Curvature of a moulded silicon bilayer through cure and cooling

1. The result

A layer of moulding compound is bonded to a silicon interposer. It gels and cures at the temperature Tc and then cools through its glass transition temperature Tg to a temperature T, with T ≤ Tg < Tc. If the response is incrementally elastic, the shrinkage after gelation takes place at the rubbery modulus, and the bilayer is free to bend, its curvature is

κ = Cr [εc + (αr − αs)(Tc − Tg)] + Cg (αg − αs)(Tg − T).   (1)

Here εc is the linear shrinkage of the compound after gelation, counted positive for contraction. The linear expansion coefficient is αs for silicon, αr for the rubbery compound and αg for the glassy compound. Cr and Cg are the curvatures per unit mismatch strain in the rubbery and glassy states. They are two values of one function,

C = 6mn(1 + n)/(hs P),
P = 1 + 4mn + 6mn² + 4mn³ + m²n⁴,   (2)

where n = hm/hs is the ratio of mould thickness to silicon thickness and m = Mm/Ms is the ratio of their biaxial moduli. Cr takes the rubbery modulus, Mm = Mr and m = mr. Cg takes the glassy modulus, Mm = Mg and m = mg.

The curvature is signed, and it is positive when the mould side is concave. If εc ≥ 0 and both αr and αg are at least αs, no term of (1) is negative, and (1) is also the magnitude of the curvature.

2. Model and conventions

The coordinate z is normal to the layers. Silicon fills −hs < z < 0 and the compound fills 0 < z < hm. Each layer is homogeneous, so the filler and resin of a high-filler compound are represented by one isotropic solid. The temperature is uniform, and the layers neither slip nor separate. Tensile stress is positive.

We use geometrically linear plate theory: normals stay straight, the thicknesses are constants, terms quadratic in the slope are left out of the strain, and the stress normal to the layers is zero. The state is taken to be the same at every point of the plane and in both in-plane directions. The in-plane strain, measured from the moment of gelation, is then

ε(z) = ε0 − κz,   (3)

with ε0 the strain of the interface. At a distance r from the centre, the plate stands κr²/2 above its tangent plane at the centre. A free bilayer carries no net force and no net moment per unit length of edge.

The biaxial modulus M is the ratio of in-plane stress to in-plane elastic strain e in this state. The silicon is a (001) plate with cubic elastic constants c11 and c12. Zero normal stress requires a normal elastic strain −2c12 e/c11. The in-plane stress is (c11 + c12)e plus c12 times that normal strain, so

Ms = c11 + c12 − 2c12²/c11.   (4)

Before gelation the compound carries no stress, and at gelation the bilayer is flat and free of stress. From then on the compound has the modulus Mr down to Tg and the modulus Mg below Tg. Cure is complete before cooling begins. The moduli Ms, Mr and Mg are positive constants, and αs, αr and αg are constants.

The free strain f of a layer is the strain it would take if it were detached and unloaded, counted from gelation. For silicon, fs = αs(T − Tc). For the cured compound below Tg,

fm = −εc + αr(Tg − Tc) + αg(T − Tg).

The mismatch Δ = fs − fm is positive when the compound has contracted more than the silicon. It equals Δr on reaching Tg and Δr + Δg at the final temperature, where

Δr = εc + (αr − αs)(Tc − Tg),
Δg = (αg − αs)(Tg − T).   (5)

In this notation the statement to be proved is κ = Cr Δr + Cg Δg.

3. First derivation: force and moment balance, step by step

The material law of this route is incremental elasticity. In a small step of the process, the stress at each height changes by

dσ = M (dε − df),   (6)

where M is the modulus during that step. A change of modulus at fixed ε and f therefore leaves the stress unchanged.

Label the layers i = s, m. Their mid-planes lie at zs = −hs/2 and zm = hm/2, a distance ℓ = (hs + hm)/2 apart. Define the stretching stiffness Ai = Mi hi and the bending stiffness Di = Mi hi³/12 of each layer about its own mid-plane.

Within one layer M and df are uniform. By (3) and (6), the stress increment is linear in z with slope −Mi dκ. Its mean is dNi/hi, where Ni is the force per unit width in the layer. Hence

dσi(z) = dNi/hi − Mi (z − zi) dκ.   (7)

Force balance. The net force is zero before and after the step, so the two increments cancel. Write dNm = dN and dNs = −dN.

Moment balance. Multiplying (7) by z and integrating through layer i gives zi dNi − Di dκ. The sum over both layers is zero, and zm − zs = ℓ, so

ℓ dN = (Ds + Dm) dκ.   (8)

Compatibility. By (6), the strain increment of a layer is dfi + dσi/Mi. At the interface, z = 0, equation (7) gives

in the compound: dε = dfm + dN/Am + (hm/2) dκ,
in the silicon: dε = dfs − dN/As − (hs/2) dκ.

The bond makes these equal. With dΔ = dfs − dfm,

dΔ = (1/As + 1/Am) dN + ℓ dκ.   (9)

Eliminating dN between (8) and (9) gives

dκ = C dΔ,
C = ℓ/[ℓ² + (Ds + Dm)(1/As + 1/Am)].   (10)

To reduce C, multiply its numerator and denominator by 12 As Am and use Di = Ai hi²/12. The numerator becomes 6 As Am (hs + hm). The denominator becomes

3 As Am (hs + hm)² + (As hs² + Am hm²)(As + Am)
= As² hs² + As Am (4hs² + 6hs hm + 4hm²) + Am² hm².

Dividing both by Ms² hs⁴ turns the denominator into P and the numerator into 6mn(1 + n)/hs. The coefficient in (10) is thus the function (2), evaluated at the current modulus of the compound.

The stress already present does not appear in (10). Starting from κ = 0 at gelation, the curvature is the integral along the process path

κ = ∫ C(Mm) dΔ.   (11)

The path has three stages.

Cure at Tc. The temperature is fixed, the mismatch rises from 0 to εc, and C = Cr. The stage adds Cr εc.

Rubbery cooling from Tc to Tg. Here dΔ = −(αr − αs) dT and C = Cr. The stage adds Cr (αr − αs)(Tc − Tg).

Glassy cooling from Tg to T. The jump of the modulus at Tg occurs with dΔ = 0 and adds nothing. Below it dΔ = −(αg − αs) dT and C = Cg, so the stage adds Cg (αg − αs)(Tg − T).

The curvature history after cure is therefore

κ = Cr [εc + (αr − αs)(Tc − T)] for Tg ≤ T ≤ Tc,
κ = Cr Δr + Cg Δg for T ≤ Tg.   (12)

The second line is (1). The history is continuous and consists of two straight segments that meet at Tg.

The same integration gives the stresses. Write κr = Cr Δr and κg = Cg Δg, and let Dr and Dg be the values of Dm in the two states. Summing (7) and (8) over the stages yields, below Tg,

N = [(Ds + Dr) κr + (Ds + Dg) κg]/ℓ,
σs(z) = −N/hs − Ms (z − zs) κ,
σm(z) = N/hm − (z − zm)(Mr κr + Mg κg).   (13)

4. Second derivation: minimum of the stored energy

This route describes the compound by a stored energy. The compound consists of two elastic networks that share the same strain and the same changes of free strain. The first has the modulus Mr and forms free of stress at gelation. The second has the modulus Mg − Mr ≥ 0 and forms free of stress at Tg, in whatever shape the bilayer has at that moment. By the principle of minimum potential energy, the unloaded elastic bilayer at a given temperature takes the values of ε0 and κ that minimise its stored energy.

An elastic strain e in both in-plane directions stores the energy Me² per unit volume, half of it from each direction. Let χ(z) be 1 in the compound and 0 in the silicon, and put u = ε0 − fs. The elastic strain of the silicon and of the first network is then given by one expression,

e(z) = u − κz + Δχ(z).

A least-squares problem. Let W(z) be a modulus profile equal to Ms in the silicon and to Mm in the compound. Consider the minimum over u and κ of

J = ∫ W (u − κz + Δχ)² dz,   (14)

where the integral runs through both layers. This is the weighted fit of a straight line to a step of height Δ.

Put A = ∫ W dz and define the weighted mean of a function g by ⟨g⟩ = (1/A) ∫ W g dz. The two layers carry the weights ps = 1/(1 + mn) and pm = mn/(1 + mn). Direct integration gives

⟨χ⟩ = ⟨χ²⟩ = pm,
⟨z⟩ = (pm hm − ps hs)/2,
⟨z²⟩ = (ps hs² + pm hm²)/3,
⟨zχ⟩ = pm hm/2.

Define the variance V = ⟨z²⟩ − ⟨z⟩² and the covariance G = ⟨zχ⟩ − ⟨z⟩⟨χ⟩. The variance of χ is pm − pm² = ps pm. A mean square is the square of the mean plus the variance, so

J/A = (u − κ⟨z⟩ + Δ pm)² + Vκ² − 2GκΔ + ps pm Δ².

Completing the square in κ gives

J/A = (u − κ⟨z⟩ + Δ pm)² + V (κ − ΔG/V)² + Δ² (ps pm − G²/V).   (15)

Since V > 0, J has a single minimum. The choice of u removes the first square, and the second vanishes at κ = ΔG/V. Inserting the means,

G = ps pm (hs + hm)/2 = hs mn(1 + n)/[2(1 + mn)²],
V = hs² [4(1 + mn)(1 + mn³) − 3(mn² − 1)²]/[12(1 + mn)²].   (16)

The square bracket in the numerator of V expands to 1 + 4mn + 6mn² + 4mn³ + m²n⁴, which is P. Thus G/V = 6mn(1 + n)/(hs P), and the minimum of (14) lies at κ = CΔ with C as in (2).

The state at Tg. Let Wr and Wg be the profiles W with Mm = Mr and Mm = Mg. Down to Tg the second network is absent, and the energy per unit area is (14) with W = Wr. At Tg the mismatch is Δr, so the minimum lies at

κ* = Cr Δr.

A star marks values in this state: u*, κ* and the elastic strain profile e*(z) = u* − κ*z + Δr χ. The derivatives of the energy with respect to u and κ vanish there, which means

∫ Wr e* dz = 0 and ∫ Wr e* z dz = 0.   (17)

The state below Tg. The silicon and the first network have the elastic strain e, now with Δ = Δr + Δg. The second network was unstrained when e was equal to e*, so its elastic strain is

η = e − e* = (u − u*) − (κ − κ*)z + Δg χ.

The energy per unit area is

U = ∫ Wr e² dz + (Mg − Mr) ∫ χ η² dz.   (18)

Substitute e = e* + η and use Wr + (Mg − Mr)χ = Wg:

U = ∫ Wr e*² dz + 2 ∫ Wr e* η dz + ∫ Wg η² dz.

The first integral does not depend on u or κ. In the second, the parts of η proportional to u − u* and to κ − κ* give zero by (17). What remains of that term is 2Δg ∫ Wr e* χ dz, which does not depend on u or κ either.

The minimum of U is therefore the minimum of the third integral. That integral is (14) with the profile Wg, the unknowns u − u* and κ − κ*, and the mismatch Δg. Its minimum lies at κ − κ* = Cg Δg. Hence

κ = Cr Δr + Cg Δg,

which by (5) is (1).

5. What each route assumes

Shared premises

Both routes use the model of section 2: two homogeneous bonded layers, a uniform temperature, the linear kinematics (3), equal strain in both in-plane directions, and a flat, stress-free state at gelation. Both impose the free edge through its net force and moment, so they describe a laterally uniform state and contain no edge stresses. Neither material law contains time, so the model has no creep or stress relaxation, and the cooling rate does not enter (1).

Premises of the first route

The first route assumes the incremental law (6) and the balance of force and moment at every step. It does not assume a stored energy. Equations (10) and (11) were obtained without fixing how Mm varies, so they hold for any history of a positive modulus that is uniform through the compound. The two constant moduli enter at the last step, where C is taken out of the integral.

If the modulus builds up during cure, the term Cr εc must be replaced by its integral. Let x be the fraction of εc that has taken place. For a free bilayer, (11) gives the curvature at the end of cure as

κcure = εc ∫ C(Mm(x)) dx, with x from 0 to 1.   (19)

This reduces to Cr εc when Mm = Mr throughout, which is the premise used in (1).

Premises of the second route

The second route assumes the energy (18), with one network that forms at gelation and another that forms all at once at Tg. It uses free equilibrium in two states, the one at Tg and the final one. The path between gelation and Tg does not enter, because the rubbery energy depends on the current values of u, κ and Δ and on no earlier ones.

The stress of the two networks together is σ = Mr e + (Mg − Mr)(e − e*) below Tg. It is continuous at Tg, where e = e*, and its increment is Mg de. Above Tg the increment is Mr de. The two-network model thus obeys (6) along the cooling path, which is why the routes agree.

The premise that stiffening adds no stress

The first route places this premise in (6), and the second in the stress-free birth of the second network. Suppose instead that the stress were the current modulus times the whole elastic strain, σ = Mg e below Tg. The energy would be (14) with the profile Wg and the mismatch Δr + Δg, and the curvature would be

κtotal = Cg (Δr + Δg).   (20)

This differs from (1) by (Cg − Cr)Δr, which would appear as a jump at Tg. From (2),

1/Cr − 1/Cg = hs (mg − mr)(1 − mr mg n⁴)/[6n(1 + n) mr mg].

For Mg > Mr and Δr > 0, equation (20) therefore gives a larger curvature than (1) when mr mg n⁴ < 1, and a smaller one when mr mg n⁴ > 1.

The premise of free bending

Suppose a tool keeps the silicon flat and free of stress from gelation onward. The compound then follows the free strain of the silicon, and by (6) it accumulates the uniform stress σ0 = ∫ Mm dΔ. On release at fixed temperature and at a modulus Mm, its stress is σ0 plus Mm times the change of strain. This is the stress law of a bilayer with the mismatch σ0/Mm, so the curvature after release is C σ0/Mm.

For release in the rubbery state, σ0 = Mr Δ and the curvature is Cr Δ, as if the bilayer had been free from the start. Equation (1) therefore also covers cure in a closed tool followed by release at Tc. For release at the final temperature below Tg, σ0 = Mr Δr + Mg Δg, and

κheld = Cg [Δg + (Mr/Mg) Δr].   (21)

The rubbery mismatch now carries the coefficient Cg Mr/Mg in place of Cr, so freedom to bend at Tg is a premise of (1).

6. A model compound on a silicon interposer

Take a silicon thickness of 100 µm, a mould thickness of 200 µm, Tc = 450 K and a final temperature of 300 K. For silicon we use the compiled values c11 = 165.64 GPa and c12 = 63.94 GPa (Oses 2018, temperature not stated) and αs = 2.6 ppm/K (Kaye and Laby Online, NPL, at 293 K). The model holds them constant over the whole range. Equation (4) gives Ms = 180 GPa.

The high-filler compound is a model with assumed parameters: Mr = 1.5 GPa, Mg = 30 GPa, αr = 30 ppm/K, αg = 8 ppm/K, Tg = 410 K and εc = 0.1 %. The results below are those of this model.

Equation (2) gives Cr = 1950 m⁻¹ and Cg = 4950 m⁻¹. The modulus rises by a factor of 20 at Tg, while C rises by a factor of 2.54. The mismatches (5) are Δr = 0.210 % and Δg = 0.0594 %.

The history (12) follows, with the rise κr²/2 evaluated at r = 5 mm:

Gelation, 450 K: flat.
End of cure, 450 K: κ = 1.95 m⁻¹, rise 24.4 µm.
Glass transition, 410 K: κ = 4.09 m⁻¹, rise 51.2 µm.
Final state, 300 K: κ = 7.04 m⁻¹, rise 88.0 µm.

Cure supplies 27.8 % of the final curvature, rubbery cooling 30.4 % and glassy cooling 41.8 %. More than half is thus in place on reaching Tg. Setting αg = αs with the other parameters unchanged would remove the last term of (1) and leave 4.09 m⁻¹.

By (13), the final stress in the silicon runs from 52.2 MPa at its free face to −74.7 MPa at the interface. In the compound it runs from 15.1 MPa at the interface to −3.82 MPa at its free face.

If the modulus is assumed to grow during cure as Mm = Mr x, equation (19) multiplies the cure term by 0.571, and the final curvature becomes 6.20 m⁻¹. If a tool keeps the silicon flat and free of stress from gelation down to 300 K and then releases the bilayer, (21) gives 3.46 m⁻¹. The law σ = Mg e gives 13.3 m⁻¹ by (20). This is 1.89 times the value from (1), and it is the larger of the two because mr mg n⁴ = 0.0222 is less than 1.

The final curvature (1) of the free bilayer is compared with (20) and (21) in the figure as the mould thickness varies, with hs = 100 µm and all other parameters as above. Each curve passes through a maximum, and the bilayer held flat until release stays below the free one throughout. The law σ = Mg e gives more curvature than (1) up to hm = 518 µm, where mr mg n⁴ = 1, and less for a thicker mould.

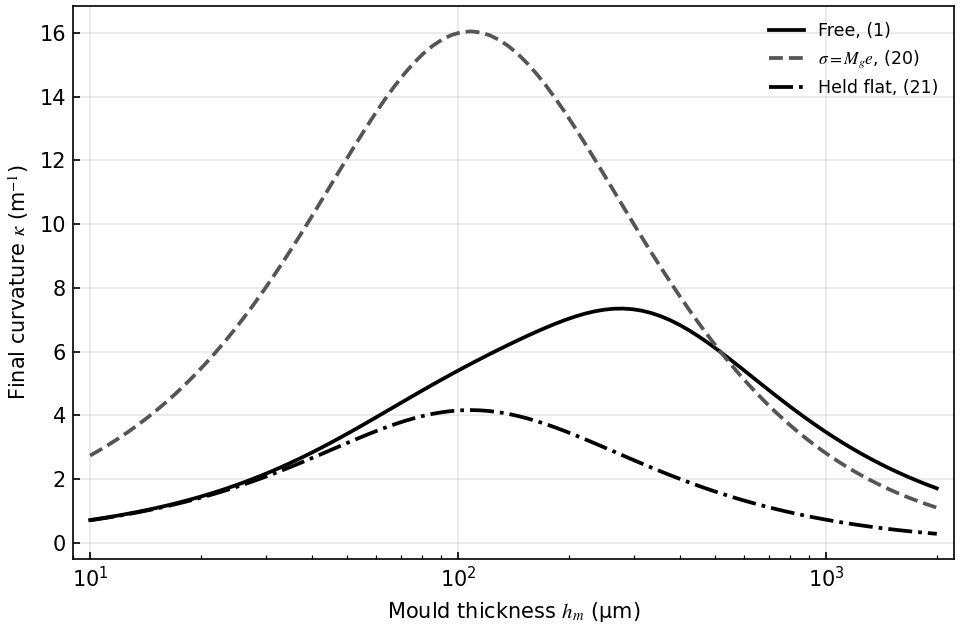

